# Subject: Wire diameter for the 32 nm channel

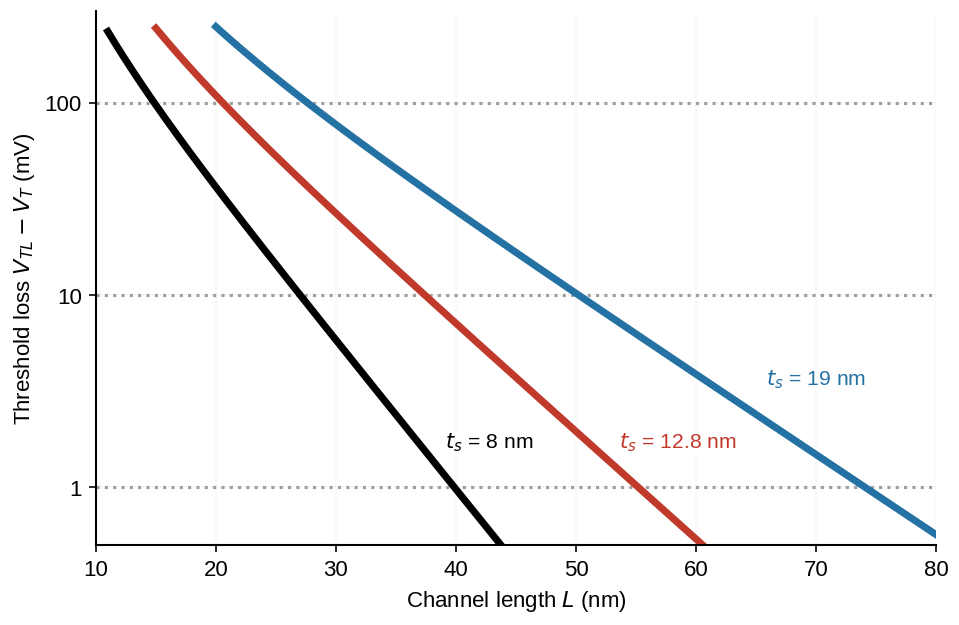

Hi Nayeli,

Make the wire **about 10 nm thick**, and no thicker, if the threshold may drop by at most 10 mV at a channel length of 32 nm.

That diameter has no curve of its own, but you can get it from two that do. Follow the dotted 10 mV line and mark where it cuts the black and the red curve. Your 32 nm lies almost exactly midway between the two crossings, so the diameter $t_s$ lies about midway between 8 and 12.8 nm:

$$t_s \approx \frac{8+12.8}{2}\ \text{nm} \approx 10\ \text{nm}$$

To see what a thicker wire would cost, go straight up from 32 nm to the red curve: the loss there is about twice your budget.

## If 10 mV becomes 1 mV

Repeat the construction on the 1 mV line. The midpoint is now near 47 nm, so the same wire needs a channel about 15 nm longer.

Those 15 nm also tell you how far the source and drain reach into the wire. Their potentials decay along it as $e^{-y/l}$, with $y$ the distance from either end. The barrier top sits near mid-channel, about $L/2$ from both, so the loss falls roughly as $e^{-L/2l}$. One decade therefore takes $2l\ln 10 \approx 4.6\,l$, which gives

$$l \approx \frac{15\ \text{nm}}{4.6} \approx 3.3\ \text{nm},$$

only about a third of the wire's diameter.

All this comes from an electrostatic model of a GaN-like wire with a surrounding gate, 1.2 nm of silica-like insulator and 0.5 V on the drain. It keeps the source potential and the threshold barrier fixed as the diameter changes. If you change the insulator or the drain voltage, the curves need recalculating.

Best,
Tomasz

Timing: the run behind this took 0.05 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
